# Appendix. Singlet and triplet energies of a single excitation: a wrong derivation and its repair

The derivation in Section A.2 is **wrong**: it takes a difference of orbital energies for an excitation energy. It gives the correct singlet–triplet gap, twice the exchange integral, but it places both states too high by the Coulomb integral between the vacated and the newly occupied orbital.

## A.1 Premises and notation

Three premises hold throughout and define the range of validity of the results.

1. The nuclei are fixed, and the Hamiltonian $H$ is non-relativistic and independent of spin. Two electrons repel with the energy $\kappa/r_{12}$, where $\kappa=e^2/4\pi\epsilon_0$.
2. The ground state $\Phi_0$, of energy $E_0$, is a closed-shell Hartree–Fock determinant with real, orthonormal, canonical orbitals $\phi_p$. Orbital $i$ is doubly occupied and orbital $a$ is empty.
3. The orbitals are frozen. Each excited state is the single spin-adapted configuration $i\to a$ built from them, and its energy is the expectation value of $H$.

The Coulomb and exchange integrals are

$$
J_{pq}=\kappa\iint\frac{\phi_p^2(1)\,\phi_q^2(2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad
K_{pq}=\kappa\iint\frac{\phi_p(1)\phi_q(1)\,\phi_p(2)\phi_q(2)}{r_{12}}\,d^3r_1\,d^3r_2 . \tag{1}
$$

With $h_{pp}$ the kinetic energy plus the nuclear attraction, and with a free electron at rest as the zero, the orbital energies are

$$
\varepsilon_p=h_{pp}+\sum_{j}\left(2J_{pj}-K_{pj}\right), \tag{2}
$$

where $j$ runs over the doubly occupied orbitals of $\Phi_0$. We write $\Delta\varepsilon=\varepsilon_a-\varepsilon_i$. In terms of creation and annihilation operators for the spins $\alpha$ and $\beta$, the excited determinants needed are

$$
T_+=c^\dagger_{a\alpha}c_{i\beta}\Phi_0,\qquad
D_\alpha=c^\dagger_{a\alpha}c_{i\alpha}\Phi_0,\qquad
D_\beta=c^\dagger_{a\beta}c_{i\beta}\Phi_0 . \tag{3}
$$

These definitions fix the phases. The determinant $T_+$ is the triplet component with $M_S=1$, while $D_\alpha$ and $D_\beta$ have $M_S=0$.

## A.2 The wrong attempt

**Step 1.** By Koopmans' theorem for frozen orbitals, removing an electron from orbital $i$ of $\Phi_0$, or adding one to orbital $a$ of $\Phi_0$, gives ions with the energies

$$
E(\text{cation})-E_0=-\varepsilon_i,\qquad E(\text{anion})-E_0=\varepsilon_a . \tag{W1}
$$

**Step 2.** The determinant $T_+$ is made by removing a $\beta$ electron from $i$ and adding an $\alpha$ electron to $a$. The attempt adds the two costs:

$$
E(T)-E_0=\varepsilon_a-\varepsilon_i\qquad\textbf{(wrong)}. \tag{W2}
$$

**Step 3.** The determinants $D_\alpha$ and $D_\beta$ have the same diagonal energy $d$, because reversing all spins interchanges them. They differ in two spin orbitals, and the Slater–Condon rules give $\langle D_\alpha|H|D_\beta\rangle=K_{ia}$. The combinations $(D_\alpha\pm D_\beta)/\sqrt2$ therefore have the energies $d\pm K_{ia}$.

The spin ladder operators give $S_-T_+=D_\beta-D_\alpha$ and $S_+(D_\alpha+D_\beta)=0$. The difference is thus a triplet component, degenerate with $T_+$, and the sum is the singlet. Hence

$$
E(S)-E(T)=2K_{ia}. \tag{W3}
$$

**Step 4.** Adding (W3) to (W2) gives

$$
E(S)-E_0=\varepsilon_a-\varepsilon_i+2K_{ia}\qquad\textbf{(wrong)}. \tag{W4}
$$

For the formaldehyde model with the assumed parameters of Section A.7, the wrong answer is a triplet at 17.00 eV and a singlet at 18.01 eV.

## A.3 The symptom: opposite charges that do not attract

Put orbital $i$ on a donor and orbital $a$ on an acceptor whose centre is a distance $R$ away. Let both be neutral closed-shell fragments, with spherical charge distributions and spherical orbitals $i$ and $a$, confined to two spheres that do not overlap.

By Gauss's law neither fragment produces a potential inside the other, and exchange integrals between them vanish. The energies $\varepsilon_i$ and $\varepsilon_a$ are then independent of $R$, and $K_{ia}=0$. Equations (W2) and (W4) predict an excitation energy that does not depend on $R$.

The excited state, however, consists of a cation and an anion. Their internal energies are independent of $R$, and their interaction energy is $-\kappa/R$. At $R=$ 1 nm the attraction amounts to 1.44 eV. The attempt has lost Coulomb's law between the electron and the hole that it leaves behind.

A system of two electrons shows that the defect is not confined to separated fragments. Both electrons occupy $i$ in the ground state, and the triplet has the spatial function $[\phi_i(1)\phi_a(2)-\phi_a(1)\phi_i(2)]/\sqrt2$. Direct evaluation, with the constant nuclear repulsion omitted, gives

$$
E_0=2h_{ii}+J_{ii},\qquad E(T)=h_{ii}+h_{aa}+J_{ia}-K_{ia}.
$$

Equation (2), with $K_{ii}=J_{ii}$, gives $\varepsilon_i=h_{ii}+J_{ii}$ and $\varepsilon_a=h_{aa}+2J_{ia}-K_{ia}$. The two sides of (W2) are therefore

$$
\begin{aligned}
E(T)-E_0&=h_{aa}-h_{ii}-J_{ii}+J_{ia}-K_{ia},\\
\Delta\varepsilon&=h_{aa}-h_{ii}-J_{ii}+2J_{ia}-K_{ia}.
\end{aligned} \tag{4}
$$

The orbital-energy difference contains $2J_{ia}$. It makes the promoted electron repel two electrons in $i$, although one of those two is the promoted electron itself.

## A.4 The faulty line

The fault is in (W2). Each relation in (W1) is correct, but each describes a change made to the neutral state $\Phi_0$. In particular, $\varepsilon_a$ is the energy of an electron added in the field of all $N$ ground-state electrons. In an excitation the electron is added to the cation, which has $N-1$ electrons. The repulsion from the missing electron has to be taken out of $\varepsilon_a$.

Step 3 makes no use of (W2), so (W3) stands. Equation (W4) inherits the error of (W2) unchanged. A check of the singlet–triplet gap alone therefore cannot reveal the slip.

## A.5 The mended derivation

Label spin orbitals by Greek letters and define the pair energy $U_{\mu\nu}$ as $J_{\mu\nu}-K_{\mu\nu}$ for equal spins and $J_{\mu\nu}$ for opposite spins. Then $U_{\mu\mu}=0$. Apart from the nuclear repulsion, a determinant has the energy

$$
E=\sum_{\mu\ \mathrm{occ}}h_{\mu\mu}+\frac12\sum_{\mu,\nu\ \mathrm{occ}}U_{\mu\nu}, \tag{5}
$$

and Eq. (2) becomes $\varepsilon_\mu=h_{\mu\mu}+\sum_{\nu\in\Phi_0}U_{\mu\nu}$.

Removing the electron in $\mu$ deletes $h_{\mu\mu}$ and all pairs that contain $\mu$, which changes the energy by $-\varepsilon_\mu$. Adding an electron in an empty spin orbital $\lambda$ *to this cation* changes the energy by

$$
h_{\lambda\lambda}+\sum_{\nu\in\Phi_0,\ \nu\ne\mu}U_{\lambda\nu}=\varepsilon_\lambda-U_{\lambda\mu}.
$$

The sum of the two changes replaces (W2):

$$
E(\mu\to\lambda)-E_0=\varepsilon_\lambda-\varepsilon_\mu-U_{\lambda\mu}. \tag{6}
$$

For $T_+$ the two spin orbitals have opposite spins, so $U_{\lambda\mu}=J_{ia}$ and the excitation energy is $\Delta\varepsilon-J_{ia}$. For $D_\alpha$ and $D_\beta$ they have equal spins, so $U_{\lambda\mu}=J_{ia}-K_{ia}$. With the off-diagonal element of Step 3, the matrix of $H-E_0$ in the basis $(D_\alpha,D_\beta)$ is

$$
\begin{pmatrix}
\Delta\varepsilon-J_{ia}+K_{ia}&K_{ia}\\
K_{ia}&\Delta\varepsilon-J_{ia}+K_{ia}
\end{pmatrix}.
$$

Its antisymmetric eigenvector is the triplet and its symmetric eigenvector is the singlet, so

$$
\boxed{\begin{aligned}
E(T)-E_0&=\varepsilon_a-\varepsilon_i-J_{ia},\\
E(S)-E_0&=\varepsilon_a-\varepsilon_i-J_{ia}+2K_{ia},\\
E(S)-E(T)&=2K_{ia}.
\end{aligned}} \tag{7}
$$

The triplet energy obtained from the matrix equals that obtained from $T_+$, as a spin-independent Hamiltonian requires. Both symptoms are gone. Subtracting $J_{ia}$ reconciles the two lines of Eq. (4), and for the separated spherical fragments $J_{ia}=\kappa/R$, which restores the attraction.

## A.6 Sign and size of the two integrals

By Eq. (1), $K_{ia}$ is the Coulomb self-repulsion integral of the overlap density $\rho_{ia}=\phi_i\phi_a$. This density integrates to zero because the orbitals are orthogonal. With $\tilde\rho_{ia}(\mathbf k)=\int\rho_{ia}\,e^{-\mathrm i\mathbf k\cdot\mathbf r}d^3r$,

$$
K_{ia}=\kappa\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\bigl|\tilde\rho_{ia}(\mathbf k)\bigr|^2\ \ge 0 . \tag{8}
$$

Under the premises of Section A.1 the singlet therefore cannot lie below the triplet of the same configuration. In the charge-transfer limit, where the orbitals do not overlap, $\rho_{ia}$ vanishes and the two states coincide.

Expanding the square in the following integral shows that

$$
J_{ia}-K_{ia}=\frac{\kappa}{2}\iint\frac{[\phi_i(1)\phi_a(2)-\phi_a(1)\phi_i(2)]^2}{r_{12}}\,d^3r_1\,d^3r_2\ \ge 0 . \tag{9}
$$

The error $J_{ia}$ of the attempt is thus at least half the singlet–triplet gap.

For a $\pi\to\pi^*$ excitation on two equivalent centres, take orthonormal atomic orbitals $\chi_1,\chi_2$ and $\phi_{i,a}=(\chi_1\pm\chi_2)/\sqrt2$. Adopt zero differential overlap, $\chi_1\chi_2=0$. Then $\rho_{ia}=(\chi_1^2-\chi_2^2)/2$ and $\phi_i^2=\phi_a^2=(\chi_1^2+\chi_2^2)/2$. With $\gamma_{11}$ and $\gamma_{12}$ the one-centre and two-centre Coulomb integrals,

$$
K_{ia}=\tfrac12(\gamma_{11}-\gamma_{12}),\qquad J_{ia}=\tfrac12(\gamma_{11}+\gamma_{12}). \tag{10}
$$

The gap is $\gamma_{11}-\gamma_{12}$, and it arises from an overlap density that carries opposite net charges on the two centres.

## A.7 Size of the error for a formaldehyde $n\to\pi^*$ model

Place the model molecule in the $yz$ plane with the C–O bond along $z$. Take the atomic orbitals as orthonormal and assume the canonical orbitals

$$
\phi_i=n=p_y^{\mathrm O},\qquad
\phi_a=\pi^*=\sqrt{w}\;p_x^{\mathrm O}-\sqrt{1-w}\;p_x^{\mathrm C},
$$

where $w$ is the oxygen weight in $\pi^*$. Products of atomic orbitals on different atoms are set to zero, and products on the same atom are kept. The overlap density is then $\sqrt w\,p_x^{\mathrm O}p_y^{\mathrm O}$, and

$$
K_{ia}=wK_{xy},\qquad J_{ia}=wJ_{xy}+(1-w)\gamma_{\mathrm{OC}}. \tag{11}
$$

Here $K_{xy}$ and $J_{xy}$ are the one-centre integrals between two perpendicular oxygen $2p$ orbitals, and $\gamma_{\mathrm{OC}}$ is the Coulomb integral between $p_y^{\mathrm O}$ and $p_x^{\mathrm C}$. The whole gap of the model comes from $K_{xy}$.

Assume Slater orbitals on oxygen, with radial function proportional to $r\,e^{-\zeta r/a_0}$ and normalised radial probability $P(r)\propto r^4e^{-2\zeta r/a_0}$. Here $a_0$ is the Bohr radius and $E_{\mathrm h}=\kappa/a_0$. The multipole expansion of $1/r_{12}$ leads to the radial integrals

$$
F^l=\kappa\iint P(r)P(r')\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,dr\,dr'
=\frac{4\cdot 8!}{(4!)^2}\,\zeta E_{\mathrm h}\int_0^1\frac{t^{4+l}}{(1+t)^9}\,dt ,
$$

where $r_<$ and $r_>$ are the smaller and larger radius. The second form follows on setting $r_<=t\,r_>$ and integrating over $r_>$. It gives

$$
F^0=\tfrac{93}{256}\,\zeta E_{\mathrm h},\qquad F^2=\tfrac{45}{256}\,\zeta E_{\mathrm h}. \tag{12}
$$

For two densities whose angular factors have parts $f_l$ and $g_l$ of degree $l$, the coefficient of $F^l$ is $\frac{4\pi}{2l+1}\int f_l\,g_l\,d\Omega$. Let $\hat x$ and $\hat y$ be components of the radial unit vector. The angular factor of $p_xp_y$ is $3\hat x\hat y/4\pi$, a pure quadrupole. That of $p_x^2$ is a monopole $1/4\pi$ plus a quadrupole $(3\hat x^2-1)/4\pi$, and likewise for $p_y^2$. The spherical averages $\langle\hat x^2\rangle=1/3$ and $\langle\hat x^2\hat y^2\rangle=1/15$ then yield

$$
K_{xy}=\tfrac{3}{25}F^2,\qquad J_{xy}=F^0-\tfrac{2}{25}F^2 . \tag{13}
$$

The monopole term $F^0$ is absent from the exchange integral, because this overlap density carries no net charge on either atom. The $n\to\pi^*$ gap is therefore small compared with the dropped term. Since $\gamma_{\mathrm{OC}}>0$, Eqs. (11)–(13) show that $J_{ia}/2K_{ia}$ is at least $J_{xy}/2K_{xy}=$ 8.28, for any $\zeta$ and any $0<w\le1$.

The assumed parameters are $\zeta=$ 2.2, $w=$ 0.4, $\gamma_{\mathrm{OC}}=$ 9 eV, $\varepsilon_i=$ −12 eV and $\varepsilon_a=$ 5 eV. The results that follow belong to this model, not to the real molecule.

The one-centre integrals are $K_{xy}=$ 1.26 eV and $J_{xy}=$ 20.9 eV. Equation (11) gives $K_{ia}=$ 0.505 eV and $J_{ia}=$ 13.76 eV.

| Quantity | Wrong attempt (eV) | Eq. (7) (eV) | Error (eV) |
|---|---|---|---|
| $E(T)-E_0$ | 17.00 | 3.24 | 13.76 |
| $E(S)-E_0$ | 18.01 | 4.25 | 13.76 |
| $E(S)-E(T)$ | 1.01 | 1.01 | 0 |

The attempt overestimates the triplet excitation energy by a factor of 5.25 and the singlet excitation energy by a factor of 4.24. The photon wavelength corresponding to the vertical singlet energy comes out as 68.8 nm instead of 292 nm.

The slip also reverses the order of excitation and ionisation. The frozen-orbital ionisation energy of the model is $-\varepsilon_i=$ 12.0 eV. Both wrong energies lie above it, whereas both mended energies lie below it. The common shift responsible, $J_{ia}$, is 13.6 times the singlet–triplet gap $2K_{ia}$ that it leaves unchanged.

How does the error depend on the oxygen weight $w$ in $\pi^*$? The figure shows the wrong and the mended excitation energies against $w$, with $\zeta=$ 2.2, $\gamma_{\mathrm{OC}}=$ 9 eV and $\Delta\varepsilon=$ 17.0 eV held fixed. Both pairs split by the same gap $2wK_{xy}$, but the mended pair lies lower by $J_{ia}$, which grows linearly from $\gamma_{\mathrm{OC}}$ at $w=0$, where the gap closes, and reaches 13.76 eV at the assumed $w=$ 0.4.

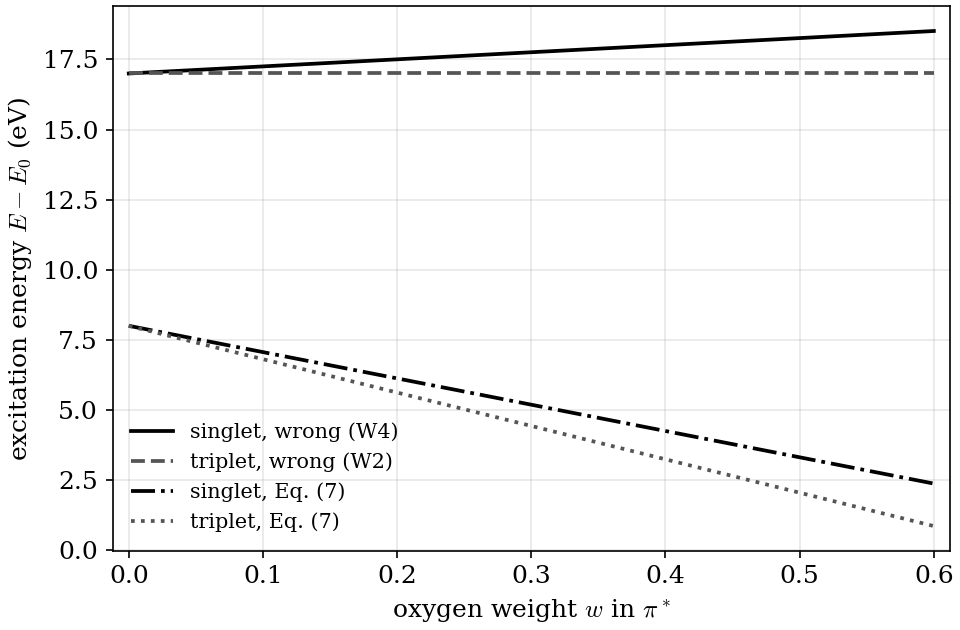

